# A pillar must survive every height on the way up

Silicon-germanium with roughly a quarter germanium wants a lattice about 1% wider than the silicon beneath it. A crystal grown on top can accept the squeeze and stay coherent, every atomic row continuing across the interface. Or it can take in a misfit dislocation, the edge of a missing sheet of atoms, which relieves compression but strains the crystal around it. Dislocations can trap charge and leak current, so device makers want to know when one could pay for itself.

For a wide film the answer is a thickness limit. For a narrow pillar, it depends on the radius and on the whole history of growth.

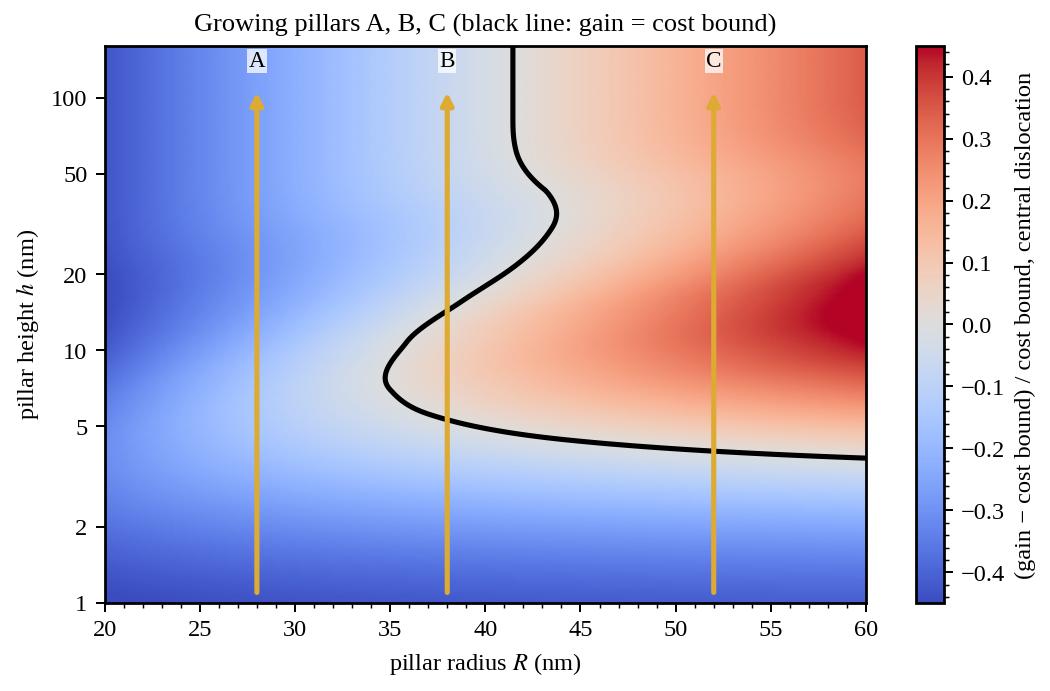

The map comes from an elastic model of a round pillar, with one straight edge dislocation lying across the centre of its base. It compares the energy the dislocation would release with a lower bound on the energy it must cost. In blue regions the release is smaller than even this minimum cost, so the coherent pillar is safe from that dislocation. In red regions the guarantee is gone, though the true cost is higher than the bound and may still keep the dislocation out.

Follow pillar B, of radius 38 nm, up its arrow. It starts in blue, crosses the black line into a pale red stretch, and later crosses back. The logarithmic axis makes this stretch look long, but the two crossings are only about 9 nm apart. If B is to be 100 nm tall, less than a tenth of its growth takes place without the guarantee.

Why does safety return? The energy released is proportional to the compressive force across the pillar's vertical mid-plane. In a wide film, that force per unit length grows in proportion to thickness, so between B's two crossings it would rise about 2.7 times. In the pillar it rises by only about a third, because the upper layers can expand towards the free side wall and add little compression. Meanwhile the minimum cost keeps rising, as a thicker pillar has room for more of the dislocation's strain field. The cost catches up.

This matters for anyone who judges a design by its finished shape. At 100 nm, B stands in blue, where the dislocation would raise its energy. But if one had entered during the exposed stretch, it would still have to find a way out, and an energy balance says nothing about how easy that is. The sound criterion is the worst height passed during growth, not the last.

The black line gives both criteria. Its upper end marks the widest pillar that is safe when tall; its leftmost point marks the widest that is safe all the way up. The first radius is larger by six or seven nanometres, which amounts to some 40% more cross-section. Pillar A passes the stricter test; pillar C fails both.

Between these cases lies a narrow range with a stranger history. Place a ruler upright at 43 nm: it meets the black line three times. Such a pillar loses its guarantee, regains it, and loses it again at a height close to its own radius. From that height on, the side wall limits the strain field counted in the minimum cost, which therefore stops rising. The compressive force still has about 3% to gain, and here that is enough to tip the balance.

The exact radii deserve less trust than the sequence of events. The bound depends on how large a core is assumed at the dislocation's centre, where elasticity fails, and reasonable choices move the strict limit by about 5 nm either way. A grower working near that limit should therefore leave a margin in radius, and give the first tens of nanometres of growth as much attention as the finished pillar.